\section{Band representations of two moir\'e flat bands from symmetry data}

\subsection*{Model and data}

Consider the two flat bands of one valley and one spin of twisted bilayer graphene at a twist angle of $1.05^\circ$. We take the electrons to be independent, the two bands to be separated from all others at every wave vector, and the symmetry group to be the magnetic group $P6'2'2$. It is generated by the moir\'e translations, the rotation $C_3$ by $2\pi/3$ about the $z$ axis, the rotation $C_2$ by $\pi$ about the $x$ axis, and the antiunitary operation $\Theta=C_{2z}T$, a twofold rotation about $z$ combined with time reversal. The operation $\Theta$ leaves every $\mathbf k$ fixed, commutes with both rotations and obeys $\Theta^2=1$. No further symmetry is imposed.

With the moir\'e period $L$ we put
\begin{equation}
\mathbf a_1=L\,(0,1),\qquad \mathbf d_1=\frac{L}{\sqrt3}\,(1,0),
\end{equation}
and obtain $\mathbf a_2,\mathbf a_3$ and $\mathbf d_2,\mathbf d_3$ by applying $C_3$ repeatedly. The vectors $\mathbf a_1,\mathbf a_2$ span the lattice, and $\mathbf b_1,\mathbf b_2$ are reciprocal to them, so that $\mathbf b_2$ is parallel to the $x$ axis. The symmetry points are $\Gamma=(0,0)$, $M=(2\pi/(\sqrt3L),0)$ and $K=(0,4\pi/(3L))$.

The data are of two kinds. The first are traces of a rotation over the two Bloch states at a symmetry point; they are real because $\Theta$ commutes with the rotations. The second are Wilson-loop phases. Write $\mathbf k=\kappa_1\mathbf b_1+\kappa_2\mathbf b_2$ and transport the two states with the Berry connection from $\kappa_2=0$ to $1$ at fixed $\kappa_1$. The resulting matrix has eigenvalues $e^{\pm i\varphi(\kappa_1)}$, as shown below, and we take $0\le\varphi\le\pi$. The following values are made up for this exercise and rounded like the output of a band calculation.
\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Value & Error bound\\
\hline
trace of $C_3$ at $\Gamma$ & $1.96$ & $0.08$\\
trace of $C_3$ at $K$ & $-0.95$ & $0.08$\\
trace of $C_2$ at $\Gamma$ & $0.04$ & $0.08$\\
trace of $C_2$ at $M$ & $-0.06$ & $0.08$\\
$\varphi(0)$ in radians & $3.09$ & $0.12$\\
$\varphi(1/2)$ in radians & $0.03$ & $0.12$\\
\hline
\end{tabular}
\end{center}
We call the bound on the traces $\varepsilon$ and that on the phases $\eta$. Nothing is assumed about correlations between the errors.

The model writes the bands as a formal sum of elementary band representations (EBRs), the sets of bands generated by orbitals that sit at a maximal Wyckoff position and carry an irreducible representation of its site group. The unknown parameters are the integer coefficients of this sum. By the induction theorem for band representations, bands with exponentially localized, symmetric Wannier functions are equivalent to a sum of EBRs with non-negative coefficients; we call such bands atomic. The problem is to infer the coefficients, to bound their errors, and to decide whether the flat bands are atomic, alone or together with added atomic bands.

\subsection*{The forward problem}

At $\Gamma$ the irreducible representations (irreps) are $\Gamma_1$, $\Gamma_2$ and $\Gamma_3$. Their dimension, $C_3$ trace and $C_2$ trace are $(1,1,1)$, $(1,1,-1)$ and $(2,-1,0)$. At $M$ the irreps $M_1$ and $M_2$ have $C_2=+1$ and $-1$. At $K$ the irrep $K_1$ has $C_3=1$, while $\Theta$ joins the eigenvalues $e^{\pm2\pi i/3}$ into the doublet $K_2K_3$. The irreps at $-K$ follow from those at $K$ through $C_2$.

Every point of the line $\Gamma M$ is fixed by $C_2$. For isolated bands the trace of $C_2$ along it is a continuous integer, so it has one value $\chi_2$ at both ends. The irreps of $N$ isolated bands are therefore specified by $(N,\chi_2,\chi_\Gamma,\chi_K)$, where the last two entries are the traces of $C_3$. If $n_1,n_2,n_3$ are the multiplicities of $\Gamma_1,\Gamma_2,\Gamma_3$ and $m$ is that of $K_2K_3$, then
\begin{equation}
\begin{aligned}
N&=n_1+n_2+2n_3, &\qquad \chi_2&=n_1-n_2,\\
\chi_\Gamma&=n_1+n_2-n_3, &\qquad \chi_K&=N-3m .
\end{aligned}
\label{eq:mult}
\end{equation}

The maximal Wyckoff positions are $1a$ at the origin, $2c$ at $\pm\mathbf d_1$, and $3f$ at the three points $\mathbf a_j/2$. Orbitals at $1a$ and $2c$ are of type $A_1$, $A_2$ or $E$, with the characters of $\Gamma_1$, $\Gamma_2$ or $\Gamma_3$. Orbitals at $3f$ are even ($A$) or odd ($B$) under the in-plane twofold rotation of their site. For a rotation $g$ that fixes $\mathbf k$ up to a reciprocal vector, the trace over the Bloch sums is
\begin{equation}
\chi(g,\mathbf k)={\sum_{\mathbf r}}'\,e^{-i\mathbf k\cdot(g\mathbf r-\mathbf r)}\,\chi_{\rm site}(g),
\end{equation}
where $\chi_{\rm site}$ is the character of the orbital and the sum runs over those sites of one cell for which $g\mathbf r-\mathbf r$ is a lattice vector.

At $1a$ all phases equal 1. At $2c$, $C_2$ leaves both sites in place, while $C_3$ shifts them by $\mp\mathbf a_3$, so that the phases add to $2$ at $\Gamma$ and to $2\cos(2\pi/3)=-1$ at $K$. At $3f$, $C_3$ permutes the three sites and has zero trace; $C_2$ exchanges two of them and shifts the third by $-\mathbf a_1$, with phase 1 at $\Gamma$ and $M$. This gives the eight EBRs:
\begin{center}
\begin{tabular}{lrrrrlll}
\hline
EBR & $N$ & $\chi_2$ & $\chi_\Gamma$ & $\chi_K$ & $\Gamma$ & $M$ & $K$\\
\hline
$A_1(1a)$ & 1 & 1 & 1 & 1 & $\Gamma_1$ & $M_1$ & $K_1$\\
$A_2(1a)$ & 1 & $-1$ & 1 & 1 & $\Gamma_2$ & $M_2$ & $K_1$\\
$E(1a)$ & 2 & 0 & $-1$ & $-1$ & $\Gamma_3$ & $M_1+M_2$ & $K_2K_3$\\
$A_1(2c)$ & 2 & 2 & 2 & $-1$ & $2\Gamma_1$ & $2M_1$ & $K_2K_3$\\
$A_2(2c)$ & 2 & $-2$ & 2 & $-1$ & $2\Gamma_2$ & $2M_2$ & $K_2K_3$\\
$E(2c)$ & 4 & 0 & $-2$ & 1 & $2\Gamma_3$ & $2M_1+2M_2$ & $2K_1+K_2K_3$\\
$A(3f)$ & 3 & 1 & 0 & 0 & $\Gamma_1+\Gamma_3$ & $2M_1+M_2$ & $K_1+K_2K_3$\\
$B(3f)$ & 3 & $-1$ & 0 & 0 & $\Gamma_2+\Gamma_3$ & $M_1+2M_2$ & $K_1+K_2K_3$\\
\hline
\end{tabular}
\end{center}

\subsection*{Inversion and propagation of errors}

The first four rows are linearly independent. Giving them the coefficients $p_1,\dots,p_4$ and solving the four linear equations yields
\begin{equation}
\begin{aligned}
p_1&=\frac{N+3\chi_2-2\chi_\Gamma+4\chi_K}{6}, &\qquad p_2&=\frac{N-3\chi_2+2\chi_\Gamma}{6},\\
p_3&=\frac{N-\chi_\Gamma}{3}, &\qquad p_4&=\frac{\chi_\Gamma-\chi_K}{3}.
\end{aligned}
\label{eq:inverse}
\end{equation}
Inserting Eq.~\eqref{eq:mult} turns this into
\begin{equation}
(p_1,p_2,p_3,p_4)=(n_1+2n_3-2m,\;n_2,\;n_3,\;m-n_3),
\end{equation}
so the $p_i$ are integers for any isolated set of bands. A stable symmetry indicator measures the failure of the irreps to be an integer combination of EBRs. All such indicators therefore vanish in this group.

The two measured $C_2$ traces differ by $0.10$, less than $2\varepsilon$, and are thus compatible with a common value. We use their mean, $\chi_2=-0.01$, whose error is again at most $\varepsilon$. Equation~\eqref{eq:inverse} is linear and $N=2$ carries no error. The largest error of each $p_i$ is then $\varepsilon$ times the sum of the absolute values of the coefficients of the three traces:
\begin{equation}
|\delta p_1|\le\tfrac32\varepsilon,\qquad |\delta p_2|\le\tfrac56\varepsilon,\qquad
|\delta p_3|\le\tfrac13\varepsilon,\qquad |\delta p_4|\le\tfrac23\varepsilon .
\end{equation}
Rounding to the nearest integer returns the true values if all four bounds are below $1/2$, that is, if $\varepsilon<1/3$. The data meet this condition and give
\begin{equation}
\begin{aligned}
p_1&=-0.958\pm0.120, &\qquad p_2&=0.992\pm0.067,\\
p_3&=0.013\pm0.027, &\qquad p_4&=0.970\pm0.053.
\end{aligned}
\end{equation}
Each interval contains one integer, and $(p_1,p_2,p_3,p_4)=(-1,1,0,1)$. These integers predict $(\chi_2,\chi_\Gamma,\chi_K)=(0,2,-1)$, within $\varepsilon$ of all four measured traces. The flat bands, denoted by $\mathcal F$, thus carry $\Gamma_1+\Gamma_2$, $M_1+M_2$ and $K_2K_3$, and
\begin{equation}
\mathcal F\simeq A_1(2c)+A_2(1a)-A_1(1a),
\label{eq:result}
\end{equation}
where $\simeq$ means equality of the irreps.

The error bound $\varepsilon$ on the traces is varied in the figure, which compares the largest errors of the four coefficients, at fixed $N=2$, with the rounding limit $1/2$. The error of $p_1$, the coefficient that comes out negative, grows fastest and reaches the limit first, at $\varepsilon=1/3$. At the value $\varepsilon=0.08$ of the data it is only $0.12$, so all four integers are fixed with a wide margin.

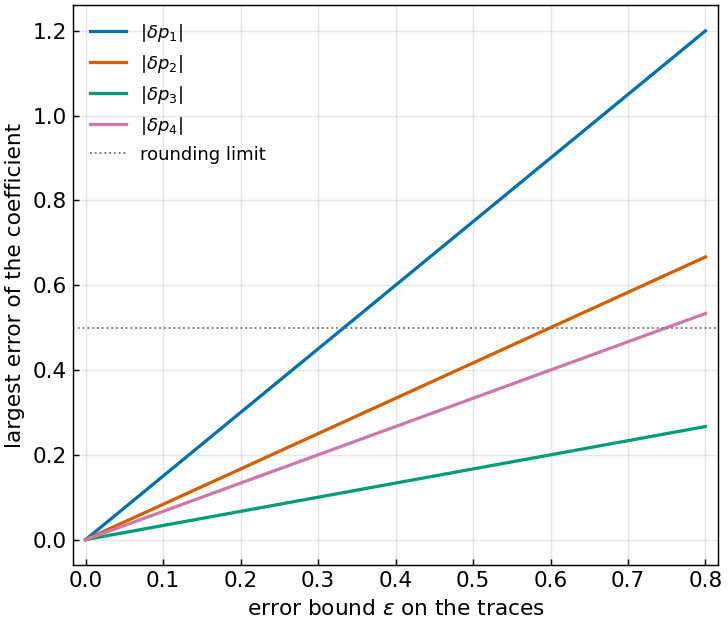

\subsection*{The negative coefficient cannot be avoided}

Four equations do not fix eight coefficients. The table gives the relations
\begin{equation}
\begin{aligned}
A_2(2c)&\simeq A_1(2c)+2A_2(1a)-2A_1(1a),\\
E(2c)&\simeq 2A_1(1a)+2E(1a)-A_1(2c),\\
A(3f)&\simeq A_1(1a)+E(1a),\\
B(3f)&\simeq A_2(1a)+E(1a).
\end{aligned}
\end{equation}
Let the four EBRs on the left have arbitrary integer coefficients $q_1,\dots,q_4$. The coefficients of the first four rows of the table must then be
\begin{equation}
\begin{aligned}
c_1&=-1+2q_1-2q_2-q_3, &\qquad c_2&=1-2q_1-q_4,\\
c_3&=-2q_2-q_3-q_4, &\qquad c_4&=1-q_1+q_2 .
\end{aligned}
\label{eq:family}
\end{equation}
This is the general solution. Suppose that all eight coefficients were non-negative. Then $c_3\ge0$ forces $q_2=q_3=q_4=0$, after which $c_1\ge0$ and $c_2\ge0$ require $1\le2q_1\le1$. No integer does this. Every decomposition has a negative coefficient, and $\mathcal F$ has no exponentially localized, symmetric Wannier functions.

Irreps that form an integer combination of EBRs but no non-negative one are called fragile, because added atomic bands can cancel the negative terms. Here the addition of $A_1(1a)$ raises $c_1$ by one. The same argument now gives $0\le2q_1\le1$, and the unique non-negative solution is
\begin{equation}
\mathcal F+A_1(1a)\simeq A_1(2c)+A_2(1a).
\label{eq:three}
\end{equation}
The irreps no longer obstruct Wannier functions for these three bands.

\subsection*{Model bands for which one added band suffices}

Equation~\eqref{eq:three} can be realized as an equivalence of bands. Take $A_1$ orbitals at $\pm\mathbf d_1$ and an $A_2$ orbital at the origin. Let $|\mathbf k,+\rangle$, $|\mathbf k,-\rangle$ and $|\mathbf k,0\rangle$ be their Bloch sums, with the phases $e^{i\mathbf k\cdot\mathbf r}$ taken at the orbital positions, and define
\begin{equation}
\begin{gathered}
|\psi_{\mathbf k}\rangle=f\,|\mathbf k,+\rangle+f^*|\mathbf k,-\rangle+h\,|\mathbf k,0\rangle,\\
f=\sum_{j=1}^3e^{-i\mathbf k\cdot\mathbf d_j},\qquad h=\sum_{j=1}^3\sin(\mathbf k\cdot\mathbf a_j).
\end{gathered}
\end{equation}
This state is periodic in $\mathbf k$. Both $f$ and $h$ are invariant under $C_3$; under $C_2$, $f$ is even and $h$ is odd, like the orbitals they multiply. The operation $\Theta$ exchanges the first two Bloch sums and conjugates the amplitudes. Hence $g|\psi_{\mathbf k}\rangle=|\psi_{g\mathbf k}\rangle$ for both rotations, and $\Theta|\psi_{\mathbf k}\rangle=|\psi_{\mathbf k}\rangle$.

Three unit complex numbers add to zero only if their phases differ by $2\pi/3$. The zeros of $f$ are therefore at $\pm K$, where $|h|=3\sqrt3/2$, and the squared norm $2|f|^2+h^2$ vanishes nowhere. The normalized state is analytic and periodic, so its Fourier transform gives exponentially localized Wannier functions of type $A_1(1a)$.

A Hamiltonian proportional to $|\psi_{\mathbf k}\rangle\langle\psi_{\mathbf k}|$ has two isolated flat bands $\mathcal F_0$ orthogonal to this state. They have the irreps of Eq.~\eqref{eq:result} and are not atomic. Together with the band $A_1(1a)$ they span the three original orbitals, so for $\mathcal F_0$ this one band removes the Wannier obstruction.

\subsection*{What the Wilson loop adds}

Whether Eq.~\eqref{eq:three} can be an equivalence for $\mathcal F$ is tested by the remaining data. Since $\Theta^2=1$, the $\Theta$-invariant states of isolated bands form a real vector bundle over the Brillouin torus, with Stiefel--Whitney classes $w_1$ and $w_2$. Let $x$ and $y$ be the mod 2 cohomology classes dual to the cycles along $\mathbf b_1$ and $\mathbf b_2$, with $x^2=y^2=0$, and count $w_2$ in units of $xy$. The rotation $C_3$ permutes $x$, $y$ and $x+y$ cyclically, so a symmetric set of bands has $w_1=0$ and is orientable. By the Whitney sum formula, $w_2$ is then additive modulo 2.

Orbitals at $1a$ supply a periodic real frame, as do, at $2c$, the sum and $i$ times the difference of the periodic states $e^{-i\mathbf k\cdot\mathbf d_1}|\mathbf k,+\rangle$ and $e^{i\mathbf k\cdot\mathbf d_1}|\mathbf k,-\rangle$, formed for each pair of orbitals exchanged by $\Theta$. These EBRs have $w_2=0$, and so has $\mathcal F_0$. The real Bloch sum of an orbital at $\mathbf a_j/2$ acquires the sign $e^{i\mathbf b_i\cdot\mathbf a_j/2}$ along $\mathbf b_i$. The three sites of $3f$ therefore have the total class
\begin{equation}
(1+x)(1+y)(1+x+y)=1+xy \pmod 2,
\end{equation}
so that $w_2=1$. A decomposition that expresses an equivalence of bands, once its negative terms are moved to the other side, must consequently obey
\begin{equation}
q_3+q_4\equiv w_2(\mathcal F)\pmod 2 .
\label{eq:parity}
\end{equation}

For two oriented real bands the Wilson loop is a plane rotation by an angle $\vartheta(\kappa_1)$, which we choose continuous; its eigenvalues are $e^{\pm i\vartheta}=e^{\pm i\varphi}$. The winding number $\nu=[\vartheta(1/2)-\vartheta(-1/2)]/2\pi$ is the Euler number, and $w_2\equiv\nu\pmod 2$. The rotation $C_2$ maps the loop at $\kappa_1$ to the loop at $-\kappa_1$ without reversing its direction. It reverses the orientation of the real plane, because its eigenvalues at $\Gamma$ are $+1$ and $-1$. Thus $\vartheta(\kappa_1)+\vartheta(-\kappa_1)$ is a multiple of $2\pi$, equal by continuity to $2\vartheta(0)$, and
\begin{equation}
\nu=\frac{\vartheta(1/2)-\vartheta(0)}{\pi}.
\end{equation}
Both angles are multiples of $\pi$, so each of the two true phases $\varphi$ is $0$ or $\pi$. It follows that
\begin{equation}
w_2=\frac{|\varphi(1/2)-\varphi(0)|}{\pi},\qquad |\delta w_2|\le\frac{2\eta}{\pi}.
\end{equation}
Rounding returns the true value for $\eta<\pi/4$. The data give $0.974\pm0.076$, hence $w_2(\mathcal F)=1$.

By Eq.~\eqref{eq:parity}, $q_3+q_4$ must be odd, whereas the unique non-negative solution \eqref{eq:three} has $q_3=q_4=0$. For the bands of this exercise, adding $A_1(1a)$ removes the obstruction in the irreps and leaves one in $w_2$. The choice $q_3=-1$, $q_1=q_2=q_4=0$ in Eq.~\eqref{eq:family} satisfies both conditions:
\begin{equation}
\mathcal F\simeq A_1(2c)+A_2(1a)+E(1a)-A(3f).
\end{equation}
The data thus establish that the two flat bands are not atomic, and that the obstructions in their irreps and in $w_2$ are both cancelled by adding the atomic bands $A(3f)$.